Even-parity levels of a hydrogen-like donor: energies, state counts, a drive frequency and a fourth-order integral

QUESTION

I am working on a model of a shallow donor in a doped semiconductor. The electron has an assumed isotropic effective mass m = 0.2 mₑ and moves in a medium of assumed relative permittivity εᵣ = 12. The donor ion is fixed at the origin and carries charge +e, so the potential energy is −κ/r with κ = e²/(4πε₀εᵣ). Spin is not counted.

I want only the bound states whose wave function is even in x, even in y and even in z separately. I was told to treat them as a special case of the Hamiltonian

H = p²/(2m) − κ/r + Σᵢ ħ²(aᵢ² − 1/4)/(2m xᵢ²), i = 1, 2, 3,

with all aᵢ = −1/2.

(a) What are the energies of the five lowest levels in this sector, and how many states does each one have?

(b) The donor starts in its ground state. A weak potential energy C(2z² − x² − y²) cos(2πft) is switched on, with C a constant. To first order in C, what is the lowest frequency f that drives a resonant transition to another bound level?

(c) The level n = 3 contains an s state and d states. Is there a conserved operator that connects them without leaving the sector?

ANSWER

The plan is to solve an oscillator with the same barriers first. Its spectrum fixes the angular part of the problem, and that angular part carries over to the donor.

Conventions

Take aᵢ ≥ −1/2 and work in the octant x, y, z > 0. Near the plane xᵢ = 0 the wave function is required to behave as xᵢ^(aᵢ + 1/2). This condition matters because the barrier contains aᵢ² alone: both aᵢ = −1/2 and aᵢ = +1/2 remove it. The first choice gives a function that starts as a constant with zero slope, and so continues evenly through the plane. The second gives one that starts linearly and continues oddly. Your sector is therefore aᵢ = −1/2 on all three planes. I write σ = a₁ + a₂ + a₃.

Step 1: one coordinate of the oscillator

Replace −κ/r by mω²r²/2 for the moment. The Hamiltonian is then a sum of three one-dimensional ones, each of the form

−(ħ²/2m) u″ + [ħ²(a² − 1/4)/(2m x²) + mω²x²/2] u = E u.

Put s = mωx²/ħ and u = x^(a + 1/2) e^(−s/2) F(s). The equation becomes

s F″ + (a + 1 − s) F′ + ν F = 0, with ν = [E/(ħω) − a − 1]/2.

For a power series F = Σ cₖ sᵏ this gives

cₖ₊₁ = cₖ (k − ν)/[(k + 1)(k + a + 1)].

If the series does not end, F grows as e^s up to a power of s, and u cannot be normalised. It ends when ν is a whole number N₁ = 0, 1, 2, …, so

E = ħω(2N₁ + a + 1).

The polynomials are Laguerre polynomials, and the functions u form a complete set on x > 0. Adding three coordinates, with N = N₁ + N₂ + N₃, gives

E = ħω(2N + σ + 3), with (N + 1)(N + 2)/2 states.

Step 2: the same oscillator in spherical coordinates

Collect the angular terms in

K = L² + ħ² r² Σᵢ (aᵢ² − 1/4)/xᵢ².

The ratios r²/xᵢ² depend on angles alone, so K acts on angles alone and enters the Hamiltonian as K/(2mr²). It commutes with the oscillator Hamiltonian. Each oscillator level has finitely many states, so K can be diagonalised inside each level.

Write an eigenvalue of K as ħ²λ(λ + 1) and the wave function as (u(r)/r) Y(angles). Near r = 0, u/r behaves as r^λ or as r^(−λ−1). The Cartesian eigenfunctions of step 1 are bounded there because aᵢ ≥ −1/2. This requires a root λ ≥ 0 and selects the behaviour r^λ.

The radial equation is

−(ħ²/2m) u″ + [ħ²λ(λ + 1)/(2m r²) + mω²r²/2] u = E u.

It is the equation of step 1 with a = λ + 1/2, because (λ + 1/2)² − 1/4 = λ(λ + 1). Hence

E = ħω(2nᵣ + λ + 3/2), nᵣ = 0, 1, 2, …

Step 3: comparing the two counts

Let g(λ) be the number of independent angular functions with a given λ. Represent each oscillator state by t^(E/ħω), with 0 < t < 1, and add over all states. The spherical and Cartesian sums must agree:

[Σ g(λ) t^(λ + 3/2)]/(1 − t²) = t^(σ + 3)/(1 − t²)³.

Multiply by (1 − t²) and divide by t^(3/2):

Σ g(λ) t^λ = t^(σ + 3/2)/(1 − t²)² = Σⱼ (j + 1) t^(2j + σ + 3/2), j = 0, 1, 2, …

So the allowed values are

λ = 2j + σ + 3/2, each with j + 1 angular functions.

The j + 1 functions can be labelled by two whole numbers n₁, n₂ ≥ 0 with n₁ + n₂ = j, which gives

λ = 2(n₁ + n₂) + a₁ + a₂ + a₃ + 3/2.

Here is an explicit case with j = 1. Take

P = x^(a₁ + 1/2) y^(a₂ + 1/2) z^(a₃ + 1/2) [x²/(a₁ + 1) − y²/(a₂ + 1)].

The operator ∂²/∂x² − (a₁² − 1/4)/x² turns x^(a₁ + 5/2) into 4(a₁ + 1) x^(a₁ + 1/2) and turns x^(a₁ + 1/2) into zero. The same holds for y and z. The two contributions from the bracket cancel, so P is annihilated by the Laplacian with barriers. A homogeneous function of degree λ with this property has K = ħ²λ(λ + 1), and the degree of P is σ + 7/2, as the formula says for j = 1.

Step 4: back to the donor

K does not contain the central potential, so the angular functions and their λ are unchanged. The radial equation is now

−(ħ²/2m) u″ + [ħ²λ(λ + 1)/(2m r²) − κ/r] u = E u.

For E < 0 define q = √(−2mE)/ħ, the length b = ħ²/(mκ) and ρ = 2qr. With u = r^(λ + 1) e^(−qr) G(ρ),

ρ G″ + (2λ + 2 − ρ) G′ + [1/(qb) − λ − 1] G = 0.

This has the form solved in step 1. Normalisable solutions require 1/(qb) − λ − 1 = nᵣ, so q = 1/[b(nᵣ + λ + 1)]. Then E = −ħ²q²/(2m) gives

E = −mκ²/[2ħ²(nᵣ + 2n₁ + 2n₂ + a₁ + a₂ + a₃ + 5/2)²].

For your sector σ = −3/2. Then λ = 2(n₁ + n₂) takes the values 0, 2, 4, …, the barriers vanish, and K = L². The result becomes

Eₙ = −R/n², with n = nᵣ + 2(n₁ + n₂) + 1 and R = mκ²/(2ħ²) = κ/(2b).

A given n allows j = 0, 1, …, M − 1, where M is the integer part of (n + 1)/2. The number of states is 1 + 2 + … + M = M(M + 1)/2.

Being even in each coordinate is a stronger condition than being even under inversion of all three together. For λ = 2 the function xy is even under inversion, but it is odd in x and does not belong to the sector. That leaves two d functions, which can be taken as x² − y² and 2z² − x² − y², each times a function of r.

Part (a): numbers

The two combinations needed are

κ = e²/(4πε₀εᵣ) = 120 meV nm,
ħ²/m = 381 meV nm².

Their ratio is the effective Bohr radius,

b = (ħ²/m)/κ = 3.18 nm,

and the energy scale is

R = κ/(2b) = 18.9 meV.

Measured from the energy of a free electron at rest in the model medium, the five lowest levels are:

n = 1: E₁ = −18.9 meV, 1 state (λ = 0)
n = 2: E₂ = −4.72 meV, 1 state (λ = 0)
n = 3: E₃ = −2.10 meV, 3 states (one with λ = 0, two with λ = 2)
n = 4: E₄ = −1.18 meV, 3 states (one with λ = 0, two with λ = 2)
n = 5: E₅ = −0.756 meV, 6 states (one with λ = 0, two with λ = 2, three with λ = 4)

These values belong to the model with the assumed mass and permittivity.

Part (b): the drive frequency

The drive is even in x, y and z, so it keeps the electron in the sector. Its spatial part 2z² − x² − y² is a homogeneous polynomial of degree 2 with zero Laplacian, so it is r² times an angular function with λ = 2. The ground state is spherically symmetric. Orthogonality of the angular functions then restricts the first-order transition to final states with λ = 2.

Such states have n = nᵣ + 3, so the lowest is n = 3 and the level n = 2 is not reached. The matrix element to n = 3 does not vanish. With the final state proportional to (2z² − x² − y²) e^(−r/(3b)) and the initial state to e^(−r/b), the integrand is (2z² − x² − y²)² times a positive function.

Step 4 gives the radial equation whose effective potential, ħ²λ(λ + 1)/(2mr²) − κ/r, is plotted here for λ = 0 and λ = 2, with m = 0.2 mₑ and εᵣ = 12. The λ = 2 curve has its minimum at −3.15 meV. E₂ lies below this minimum, so the level n = 2 has no λ = 2 state, while E₃ lies above it.

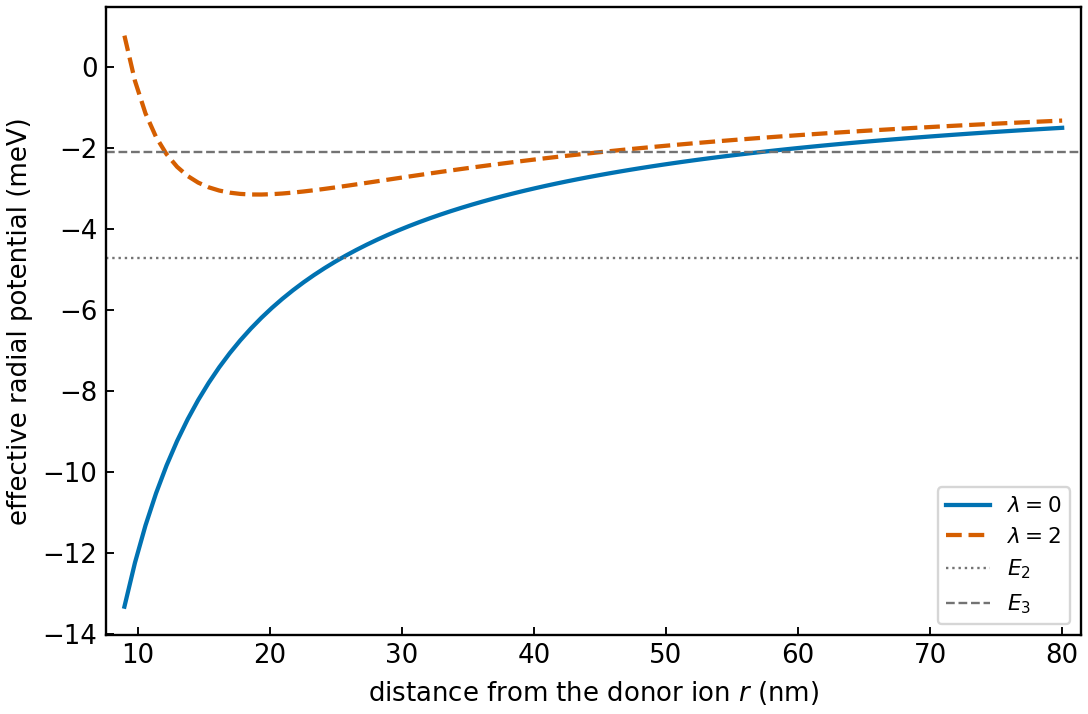

The resonance condition hf = E₃ − E₁ gives

E₃ − E₁ = R(1 − 1/9) = 8R/9 = 16.8 meV,
f = (E₃ − E₁)/h = 4.06 THz.

Part (c): the conserved operator

Without barriers, the Laplace–Runge–Lenz vector commutes with H. Its z-component, divided by κ, is the dimensionless operator

A = [(p×L)z − (L×p)z]/(2mκ) − z/r.

A changes sign under z → −z, so it takes every state of the sector either to zero or out of the sector. Its square is even under all three reflections and also commutes with H. Since A is of second order in the momenta, A² is of fourth order.

To see what A² does, order the factors with the commutator of position and momentum. With D = x∂/∂x + y∂/∂y + z∂/∂z,

A = b[∂/∂z + D ∂/∂z − z∇²] − z/r.

The s state of level 3 is, up to normalisation,

φ = [1 − 2r/(3b) + 2r²/(27b²)] e^(−r/(3b)).

On a function of r alone, the operator reduces to Aφ = −(z/r)(b φ′ + φ). Here

bφ′ + φ = −(8/27)(r/b)[1 − r/(6b)] e^(−r/(3b)),

and therefore

Aφ = (8/27)(z/b) w, with w = [1 − r/(6b)] e^(−r/(3b)).

This is a p state of the same level, odd in z. For the second application use the Schrödinger equation at n = 3, which says ∇²ψ = [1/(9b²) − 2/(br)]ψ. Then

A[(z/b)w] = w + r w′ + z²[w″ + 2w′/r + w/(br) − w/(9b²)].

Inserting w, the last bracket collapses to e^(−r/(3b))/(18b²), while w + r w′ = [1 − 2r/(3b) + r²/(18b²)] e^(−r/(3b)). Collecting terms,

A²φ = (8/27){φ + [(3z² − r²)/(54b²)] e^(−r/(3b))}.

Since 3z² − r² = 2z² − x² − y², the second term is the d state that the drive of part (b) reaches. So the answer is yes: A² connects the s state to a d state of the same energy and stays in the sector.

A² also completes a set of five integrals. In the corresponding classical problem take H, Lx², Ly², Lz² and A². The vector L can be varied at fixed H, so the first four are independent. Now fix H and L for an elliptical orbit that is neither circular nor in the plane z = 0. Rotating the ellipse within its own plane leaves the first four quantities unchanged but changes A², so A² is not a function of them. The fifth integral in this set is thus of fourth order in the momenta.

Result

The sector has Eₙ = −R/n² with R = 18.9 meV and 1, 1, 3, 3, 6 states for n = 1 to 5. The lowest first-order resonance of the drive lies at 4.06 THz, and A² is the fourth-order conserved operator that links the s and d states.